PRESSURE–TEMPERATURE SLOPE OF A DEPOSITION BOUNDARY: TiN TO TiC IN N₂, CH₄ AND H₂

Premises and conventions

- The gas is an ideal mixture at total pressure P. yᵢ is the mole fraction of species i in the gas that touches the solid.
- The yᵢ are held fixed while T and P vary. The gas is a reservoir so large that the reaction with the solid does not change them. Reactions among the gas species themselves are taken as frozen.
- TiN and TiC are pure, stoichiometric, separate phases.
- Standard pressure P° = 100 kPa. R is the gas constant.
- νᵢ is positive for products and negative for reactants. Δν is the sum of νᵢ over gas species alone.
- ΔH, ΔS and ΔG are per mole of reaction as written. The sign ° marks standard values.
- The effect of pressure on the solids is left out in Problems 1 to 5 and restored in Problem 6.

PROBLEM 1. The boundary reaction

(a) Find the reaction that converts TiN to TiC with N₂, CH₄ and H₂ as the gas species, and its Δν.
(b) Titanium is supplied as TiCl₄ and chlorine leaves as HCl. Show that the same reaction decides between the two deposits.

Solution

(a) Set the coefficient of TiC to +1 and let a, b, c, d be those of TiN, CH₄, N₂, H₂. The atom balances are

Ti: a + 1 = 0
N: a + 2c = 0
C: b + 1 = 0
H: 4b + 2d = 0

They give a = −1, b = −1, c = 1/2, d = 2, with no freedom left:

TiN(s) + CH₄ → TiC(s) + ½ N₂ + 2 H₂

Δν = ½ + 2 − 1 = 3/2

(b) The two deposition reactions, per mole of Ti, are

TiCl₄ + ½ N₂ + 2 H₂ → TiN(s) + 4 HCl, with ΔG(N)
TiCl₄ + CH₄ → TiC(s) + 4 HCl, with ΔG(C)

Subtract the first from the second. TiCl₄ and HCl cancel, and the reaction of part (a) remains. In one and the same gas, therefore,

ΔG(C) − ΔG(N) = ΔG

where ΔG belongs to the reaction of part (a). If ΔG < 0, TiC is the deposit of lower Gibbs energy. If ΔG > 0, it is TiN. The boundary is ΔG = 0. TiCl₄ and HCl enter it only by taking up part of the total mole fraction.

PROBLEM 2. The boundary condition

Write ΔG in terms of T, P and the yᵢ, and separate the total pressure from the composition.

Solution

For a gas species, μᵢ = μᵢ°(T) + RT ln(yᵢP/P°). For a pure solid, with the pressure effect left out, μ = μ°(T). Sum νᵢμᵢ over the reaction:

ΔG = ΔG°(T) + RT Σ νᵢ ln(yᵢP/P°), sum over gas species

Each logarithm splits into ln yᵢ + ln(P/P°). With Y = Π yᵢ^νᵢ over the gas species,

ΔG = ΔG°(T) + RT ln Y + Δν RT ln(P/P°)

For TiN to TiC,

Y = y(N₂)^(1/2) · y(H₂)² / y(CH₄)

Define ln K = −ΔG°/(RT). The boundary ΔG = 0 is then

ln K(T) = ln Y + Δν ln(P/P°)     (boundary condition)

K depends on T alone, Y on composition alone, and the total pressure enters through Δν alone.

PROBLEM 3. How K changes with temperature

Show that d ln K/d(1/T) = −ΔH°/R, also when ΔH° itself depends on T.

Solution

Write ln K = −ΔH°/(RT) + ΔS°/R and let ΔCp° be the heat-capacity difference of the reaction. At constant standard pressure

dΔH°/dT = ΔCp°, dΔS°/dT = ΔCp°/T

Differentiate ln K:

d ln K/dT = ΔH°/(RT²) − ΔCp°/(RT) + ΔCp°/(RT) = ΔH°/(RT²)

The two heat-capacity terms cancel. Since d(1/T) = −dT/T²,

d ln K/d(1/T) = −ΔH°/R

Here ΔH° is the value at the temperature where the slope is taken.

PROBLEM 4. The slope

(a) Derive the slope of the boundary in a plot of ln P against 1/T at fixed yᵢ, for Δν ≠ 0.
(b) Find which solid lies on which side.
(c) Find how composition moves the boundary at fixed T.

Solution

(a) Move along the boundary. Both sides of the boundary condition change equally, and ln Y is constant:

−(ΔH°/R) d(1/T) = Δν d ln P     (differential form)

Divide by Δν d(1/T):

d ln P/d(1/T) = −ΔH°/(R Δν)     (slope)

In an ideal gas enthalpy does not depend on pressure, and the pressure effect on the solids is left out, so ΔH° is also the reaction enthalpy ΔH at P.

Doubling every coefficient of the reaction doubles both ΔH and Δν. The slope keeps its value, provided both belong to the same written reaction.

If ΔH is constant between T₁ and T₂, integration gives

P₂/P₁ = exp[ −(ΔH/(R Δν)) (1/T₂ − 1/T₁) ]

(b) From Problem 2, ΔG/(RT) = −ln K + ln Y + Δν ln(P/P°). Its derivatives are

with respect to ln P at fixed T: Δν
with respect to T at fixed P: −ΔH/(RT²)

For Δν > 0, higher pressure raises ΔG/(RT) and favours the reactant solid. For ΔH > 0, higher temperature lowers it and favours the product solid. When both are positive, the product solid occupies the hot, low-pressure side, and the boundary pressure rises with T.

(c) At fixed T the boundary pressure obeys Δν ln(P/P°) = ln K − ln Y, so P is proportional to Y^(−1/Δν). For TiN to TiC,

P ∝ y(CH₄)^(2/3) · y(N₂)^(−1/3) · y(H₂)^(−4/3)

With the other two mole fractions in this formula held fixed, more CH₄ widens the pressure range of TiC, and more N₂ or more H₂ narrows it. The factor does not contain T, so boundaries for different compositions are vertical translates of each other in the plot of ln P against 1/T.

PROBLEM 5. Zero and negative Δν, and an inert diluent

(a) Treat WO₂(s) + 2 H₂ → W(s) + 2 H₂O(g), with ΔH ≠ 0.
(b) Treat TiN(s) + 2 CO → TiC(s) + CO₂ + ½ N₂, taken alone.
(c) Argon is added to the N₂, CH₄ and H₂ mixture so that the reactive gases make up a fraction w of all gas moles, in unchanged proportions. Find the new boundary.

Solution

(a) Δν = 2 − 2 = 0. The boundary condition becomes

K(T) = [y(H₂O)/y(H₂)]²

and P has dropped out. The quotient −ΔH/(R Δν) is undefined here, so use the differential form of Problem 4. With Δν = 0 and ΔH ≠ 0 it demands d(1/T) = 0. If the boundary exists at the given composition, it stands at a fixed temperature, and total pressure does not move it.

(b) Δν = 1 + ½ − 2 = −½. Higher total pressure now favours TiC. The effect of pressure belongs to the full boundary reaction, gas species included, and not to the pair of solids.

(c) Every reactive mole fraction is multiplied by w, so Y becomes Y w^Δν. The boundary condition reads

ln K = ln Y + Δν ln(wP/P°)

with Y the value of the undiluted mixture. The product wP, the summed partial pressure of the reactive gases, takes the place of P. At fixed T the total pressure on the boundary rises by the factor 1/w. At fixed w the slope is unchanged.

PROBLEM 6. The volume of the solids

Restore the pressure effect on the solids. Let ΔVₛ be the molar volume of the product solid minus that of the reactant solid, for one mole of each. Find the corrected slope and the meaning of "pressure does not move the boundary".

Solution

At fixed yᵢ, dΔG = −ΔS dT + ΔV dP, where ΔS and ΔV are the reaction entropy and volume at the actual T, P and yᵢ. The gas contributes Δν RT/P to the volume:

ΔV = Δν RT/P + ΔVₛ

Along the boundary dΔG = 0, and ΔG = 0 gives ΔS = ΔH/T. Hence

dP/dT = ΔH/(T ΔV)

Multiply by −T²/P to pass to d ln P/d(1/T):

d ln P/d(1/T) = −ΔH / [ R (Δν + P ΔVₛ/(RT)) ]

ΔH is now the reaction enthalpy at pressure P. For Δν ≠ 0 the correction divides the earlier form −ΔH/(R Δν) by 1 + ε, with

ε = P ΔVₛ/(Δν RT)

Take Δν = 3/2, P = 100 kPa, T = 1300 K and an assumed ΔVₛ = 1 cm³/mol. Then ε = 6.2 × 10⁻⁶, and leaving out the solid volumes is justified for this model.

For Δν = 0 the boundary temperature does move:

dT/dP = T ΔVₛ/ΔH

A model reaction with Δν = 0, the same T and ΔVₛ, and an assumed ΔH of 100 kJ/mol shifts by 0.0013 K when P rises by 100 kPa, to first order in P. The statement that total pressure does not move the boundary thus carries the premise that ΔVₛ is left out.

PROBLEM 7. Application: TiN to TiC

The gas has y(N₂) = 0.1, y(CH₄) = 0.05 and y(H₂) = 0.85. For the reaction of Problem 1 use a model with assumed constants ΔH° = 240 kJ/mol and ΔS° = 180 J/(mol K). The temperatures and pressures below belong to this model.

(a) Find the slope.
(b) Find the boundary temperature at 100, 10 and 1 kPa.
(c) At 1300 K, find the boundary pressure, and decide which solid is favoured at 10 kPa and at 100 kPa.
(d) Find the factor by which the boundary pressure grows from 1300 K to 1350 K.
(e) Argon is added until w = 0.5, at a total pressure of 100 kPa. Find the new boundary temperature.

Solution

(a) With Δν = 3/2,

d ln P/d(1/T) = −ΔH/(R Δν) = −1.924 × 10⁴ K

Since ΔH and Δν are both positive, TiC lies on the hot, low-pressure side.

(b) The composition gives Y = 4.57. Insert ln K = −ΔH°/(RT) + ΔS°/R in the boundary condition and solve for T:

T = ΔH° / [ ΔS° − R ln Y − Δν R ln(P/P°) ]

P = 100 kPa: T = 1434 K
P = 10 kPa: T = 1224 K
P = 1 kPa: T = 1068 K

Check with the first two points: ln(P₁/P₂)/(1/T₁ − 1/T₂) = −1.924 × 10⁴ K, the slope of part (a). The agreement follows because ΔH° is constant in the model, which makes the boundary a straight line in this plot.

(c) Solve the boundary condition for P and call the result P_b:

P_b = P° exp{ [ΔS°/R − ΔH°/(RT) − ln Y]/Δν } = 25.1 kPa

Subtract the condition ΔG = 0 at P_b from ΔG at P, both at the same T and yᵢ:

ΔG = Δν RT ln(P/P_b)

At 10 kPa, ΔG = −14.9 kJ/mol: TiC is favoured.
At 100 kPa, ΔG = 22.4 kJ/mol: TiN is favoured.

Temperature and mole fractions are the same in both cases. The total pressure alone selects the solid.

(d) The integrated form of Problem 4 gives

P₂/P₁ = exp[ −(ΔH/(R Δν)) (1/T₂ − 1/T₁) ] = 1.73

with T₁ = 1300 K and T₂ = 1350 K. A process that sits on the boundary and is heated by this step stays on it if the total pressure is raised by this factor at fixed mole fractions.

(e) Replace P by wP in the formula of part (b):

T = 1364 K

The boundary lies lower than the 1434 K of the undiluted gas. Dilution at fixed total pressure acts as a reduction of the reactive pressure, and with Δν > 0 this favours TiC.

Compared with the boundary of the undiluted gas, the boundary with argon at w = 0.5 lies higher in total pressure by the same factor 1/w at every temperature. Both are drawn on a logarithmic pressure scale against inverse temperature, for ΔH° = 240 kJ/mol, ΔS° = 180 J/(mol K) and the undiluted composition y(N₂) = 0.1, y(CH₄) = 0.05, y(H₂) = 0.85. They are parallel straight lines with TiC below and TiN above each, and the diluted gas reaches 100 kPa at the lower temperature, 1364 K instead of 1434 K.

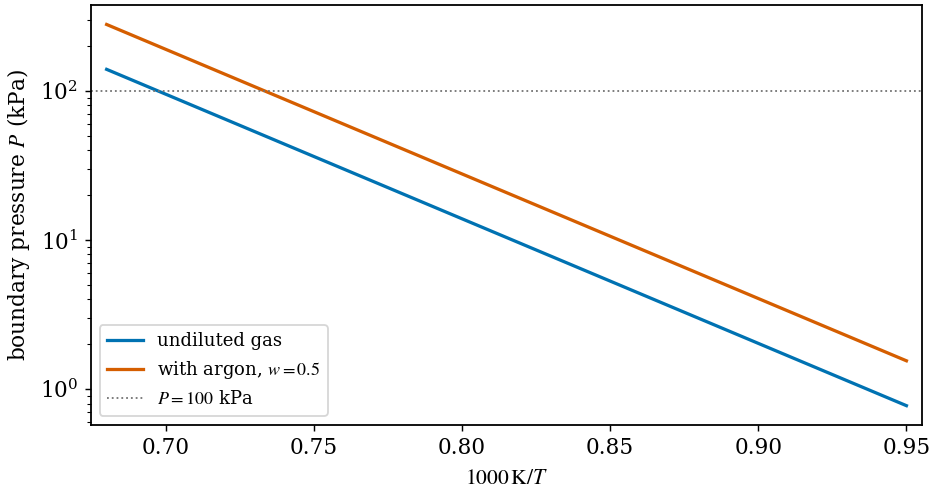

RESULT

For two pure solids and an ideal gas of fixed mole fractions, with the solid volumes left out,

d ln P/d(1/T) = −ΔH/(R Δν) for Δν ≠ 0

For Δν = 0 and ΔH ≠ 0, total pressure does not move the boundary. For TiN + CH₄ → TiC + ½ N₂ + 2 H₂, Δν = 3/2 and the slope is −2ΔH/(3R).